Dissociation pressure of an ammonium salt and its reduced apparent enthalpy

An ammonium salt that dissociates into several gases has a dissociation pressure whose temperature slope gives its reaction enthalpy divided by the number of gas molecules released. This guide derives that statement from thermodynamics and applies it to the stoichiometry of ammonium chloride. At each "Predict" line, cover the text below it and write down your answer before reading on.

1. Premises and conventions

One formula unit of a pure solid salt S dissociates as

S(s) → ν₁ G₁(g) + ν₂ G₂(g) + …

The number νᵢ counts the molecules of gas Gᵢ released, and ν = Σ νᵢ is their total. Sums Σ and products Π run over the gases. The derivation uses these premises:

(a) The vessel is closed and rigid, has volume V and uniform temperature T, and holds no gas before the salt dissociates. Its walls neither take up nor release gas.

(b) The reaction above is the one reaction that takes place, and some solid remains at equilibrium.

(c) The gases are ideal. The chemical potential of gas i at partial pressure pᵢ is μᵢ = μᵢ°(T) + RT ln(pᵢ/p°), with standard pressure p° = 100 kPa.

(d) The molar volume of the solid is set to zero. Since (∂μ/∂p) at constant T equals the molar volume, the chemical potential μₛ of the solid depends on T alone, and the gas fills the whole volume V.

The reaction quantities refer to one mole of formula units, products minus solid:

ΔG° = Σ νᵢμᵢ° − μₛ
ΔG° = ΔH − TΔS°

The enthalpy of an ideal gas does not depend on pressure, and neither does that of a solid with zero molar volume. So ΔH needs no label for the pressure. It is positive when dissociation absorbs heat.

2. The equilibrium condition

Let ξ be the amount of salt, in moles, that has dissociated. At fixed T and V, equilibrium is the minimum of the Helmholtz energy A. Its change at fixed T and V is the sum of each chemical potential times the change in amount. A step dξ adds νᵢ dξ of each gas and removes dξ of solid, so

dA/dξ = Σ νᵢμᵢ − μₛ.

Inserting premise (c) gives

dA/dξ = ΔG° + RT Σ νᵢ ln(pᵢ/p°).

Predict: can this slope vanish at more than one value of ξ?

It cannot. Each partial pressure is pᵢ = νᵢξRT/V, so each logarithm has the derivative 1/ξ with respect to ξ. Hence

d²A/dξ² = νRT/ξ > 0.

The slope rises steadily from −∞ at ξ → 0 and crosses zero at one point, which is a minimum. Solid remains there if the initial amount of salt n₀ exceeds that value of ξ. This turns the second half of premise (b) into a condition that can be checked once the pressure is known.

Setting the slope to zero and taking the exponential gives the mass-action law:

Π (pᵢ/p°)^νᵢ = K°, with K° = exp(−ΔG°/(RT)).

K° is a pure number. Multiplying by (p°)^ν gives the constant in units of pressure^ν:

K = K° (p°)^ν = Π pᵢ^νᵢ.

The amount of remaining solid does not appear in K.

3. From partial pressures to the total pressure

The mass-action law is one equation for several partial pressures. The remaining equations come from the closed vessel.

Predict: what fraction of the total pressure P belongs to gas i?

All the gas comes from the salt, so the amount of gas i is νᵢξ and the total amount is νξ. The ideal-gas law gives

pᵢ = νᵢξRT/V and P = νξRT/V.

Dividing the first by the second removes ξ, T and V:

pᵢ = (νᵢ/ν) P.

The gas composition is therefore the same at every temperature. Insert this into K and collect the powers of P/ν, whose exponents add up to ν:

K = Π (νᵢP/ν)^νᵢ
K = (P/ν)^ν · Π νᵢ^νᵢ.

Both sides are positive, so there is one positive solution:

P = ν · (K / Π νᵢ^νᵢ)^(1/ν).     [dissociation pressure]

The units agree: K has units of pressure^ν, and the root of order ν returns a pressure.

Predict: write the formula for ammonium chloride, NH₄Cl(s) → NH₃(g) + HCl(g).

Here ν₁ = ν₂ = 1 and ν = 2. The product Π νᵢ^νᵢ equals 1, and

P = 2√K.

Each gas contributes √K.

Predict: do the same for full dissociation of ammonium fluorosilicate, taken as (NH₄)₂SiF₆(s) → 2 NH₃(g) + 2 HF(g) + SiF₄(g).

Now the coefficients are 2, 2 and 1, so ν = 5. The product is 2² · 2² · 1¹ = 16, and

P = 5 · (K/16)^(1/5).

Leaving out the 16 would amount to giving all three gases the partial pressure P/5. That would overstate P by the factor 16^(1/5) = 1.74.

4. How the equilibrium constant changes with temperature

The temperature dependence of P enters through K, so the next quantity to find is the slope of ln K° against 1/T. From the definition of K°,

ln K° = −ΔG°/(RT).

Predict: must ΔH be independent of temperature for this slope to equal −ΔH/R?

The calculation gives the answer. Differentiate the product ΔG° · (1/T) with respect to 1/T:

d(ΔG°/T)/d(1/T) = ΔG° + (1/T) · dΔG°/d(1/T).

Since d(1/T) = −dT/T², a derivative with respect to 1/T is −T² times the derivative with respect to T. At the fixed standard pressure, dΔG°/dT = −ΔS°. The last term is therefore

(1/T) · (−T²) · (−ΔS°) = TΔS°.

The sum is ΔG° + TΔS° = ΔH, and so

d ln K°/d(1/T) = −ΔH/R.     [van 't Hoff equation]

No step held ΔH constant. If ΔH varies with temperature, the equation gives the local slope with the value of ΔH at that temperature.

5. The reduced apparent enthalpy

Divide the dissociation pressure by p° and take the logarithm:

ln(P/p°) = ln ν − (1/ν) Σ νᵢ ln νᵢ + (1/ν) ln K°.

Predict: which of the three terms on the right contribute to the slope against 1/T?

The first two contain stoichiometric numbers and no temperature. They shift the line and leave its slope unchanged. The third term carries the factor 1/ν, so the van 't Hoff equation gives

d ln(P/p°)/d(1/T) = −ΔH/(νR).     [slope of the dissociation pressure]

Define the apparent enthalpy as the value read from the slope as if one gas molecule were released per formula unit:

ΔH_app = −R · d ln(P/p°)/d(1/T).

Then

ΔH_app = ΔH/ν.

For ammonium chloride the apparent enthalpy is ΔH/2. For full dissociation of ammonium fluorosilicate it is ΔH/5, where ΔH belongs to the reaction written in section 3.

The reduction concerns the slope and leaves the heat demand unchanged. Dissociating one mole of salt at constant pressure absorbs ΔH. This mole produces ν moles of gas, so ΔH/ν is the enthalpy absorbed per mole of gas.

6. A second route to the same slope

The factor 1/ν can also be found from the volume of gas produced, without using K. Along the equilibrium curve,

Σ νᵢμᵢ(T, P) = μₛ(T).

The mole fractions νᵢ/ν stay fixed along this curve, as section 3 showed. A small step dT, with its accompanying dP, changes both sides equally:

−Σ νᵢSᵢ dT + Σ νᵢVᵢ dP = −Sₛ dT.

Here Sᵢ and Vᵢ are the partial molar entropy and volume of gas i in the mixture, and Sₛ is the molar entropy of the solid. With ΔS = Σ νᵢSᵢ − Sₛ and ΔV = Σ νᵢVᵢ,

dP/dT = ΔS/ΔV.

Predict: what is ΔV when the gases are ideal?

In an ideal mixture each Vᵢ equals RT/P, so ΔV = νRT/P. At equilibrium the reaction Gibbs energy at the actual partial pressures is zero, which gives ΔS = ΔH/T. Therefore

dP/dT = P ΔH/(νRT²).

Dividing by P and using dT = −T² d(1/T) returns the slope −ΔH/(νR). In this route, ν enters because each formula unit creates ν molecular shares of gas volume.

7. What the empty vessel contributes

Premise (a) fixed the gas composition. To see its effect on the slope, change it for ammonium chloride: charge the vessel with ammonia that alone would exert the pressure a. Adjust the charge so that a is the same at every temperature compared. Let x be the partial pressure of HCl.

Predict: will the slope of ln x still correspond to ΔH/2?

Dissociation adds equal amounts of both gases, so the ammonia pressure is a + x and the mass-action law reads

x(a + x) = K.

Take logarithms and differentiate at fixed a:

d ln x + dx/(a + x) = d ln K.

Since dx = x d ln x, the left side is d ln x · (a + 2x)/(a + x). Hence

d ln(x/p°)/d(1/T) = −(ΔH/R) · (a + x)/(a + 2x).

At a = 0 the last factor is 1/2, which recovers the earlier result. As a grows at fixed K, x = K/(a + x) tends to zero and the factor tends to 1. The HCl pressure then shows the full ΔH. The divisor ν = 2 thus belongs to gas released from the salt into an empty vessel, while ΔH itself is the same in both cases.

8. Numerical illustration: the stoichiometry of ammonium chloride

Consider a model salt that dissociates like ammonium chloride into one NH₃ and one HCl. Its assumed reaction enthalpy is ΔH = 180 kJ/mol and its assumed standard reaction entropy is ΔS° = 280 J/(mol K), both taken as independent of temperature. The pressures below are results of this model. An evacuated vessel of 1000 cm³ receives n₀ = 0.001 mol of the salt and is brought to equilibrium first at 400 K and then at 450 K.

Predict: if the pressure rises by some factor between these temperatures, by what factor does K° rise?

Because P = 2p°√K°, K° rises by the square of the pressure factor. The steps are:

At 400 K:
ΔG°/(RT) = 20.4
K° = exp(−ΔG°/(RT)) = 1.32 × 10⁻⁹
P = 2p°√K° = 7.26 Pa

At 450 K:
ΔG°/(RT) = 14.4
K° = 5.39 × 10⁻⁷
P = 147 Pa

The pressure rises by the factor 20.2, and K° by the factor 409.

Next, check that solid remains. The dissociated amount is ξ = PV/(2RT), which is 1.09 × 10⁻⁶ mol at the lower temperature and 1.96 × 10⁻⁵ mol at the higher one. Both are smaller than n₀, so premise (b) holds.

Now treat the two pressures as readings and recover the apparent enthalpy from them:

ΔH_app = −R · ln(P₂/P₁)/(1/T₂ − 1/T₁) = 90 kJ/mol.

Multiplying by ν = 2 gives 180 kJ/mol, the reaction enthalpy put into the model.

Using the full ΔH in place of ΔH/2 to extrapolate from the lower temperature would predict 2970 Pa at 450 K. The equilibrium pressure of the model is 147 Pa, so the missing divisor would overstate it by the factor 20.2.

Extrapolating from the lower temperature with the full ΔH in place of ΔH/2 gives the steeper line in the plot of pressure, on a logarithmic scale, against inverse temperature; the other line is the equilibrium pressure of the model. Both use ΔH = 180 kJ/mol and ΔS° = 280 J/(mol K). The lines cross at T₁ = 400 K and separate toward higher temperature, on the left, because their slopes differ by the factor ν = 2.

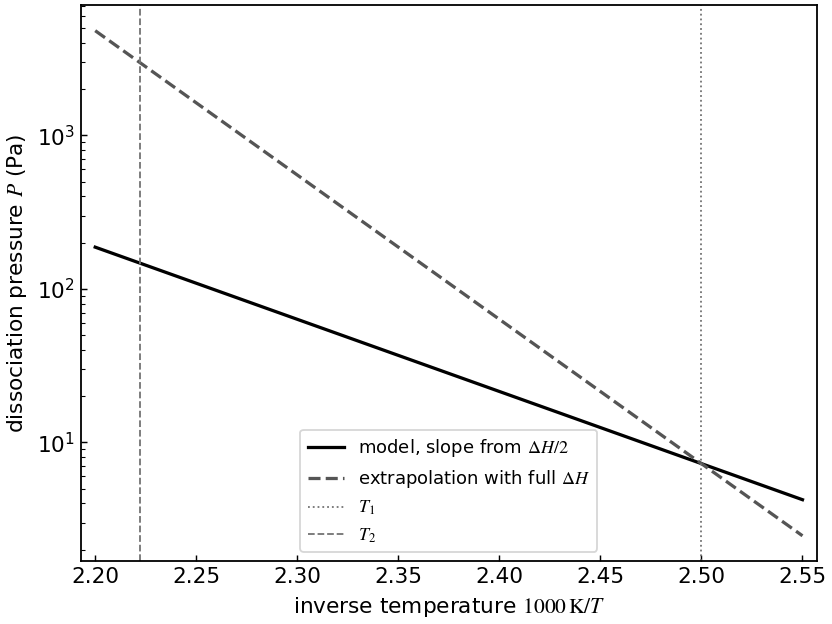

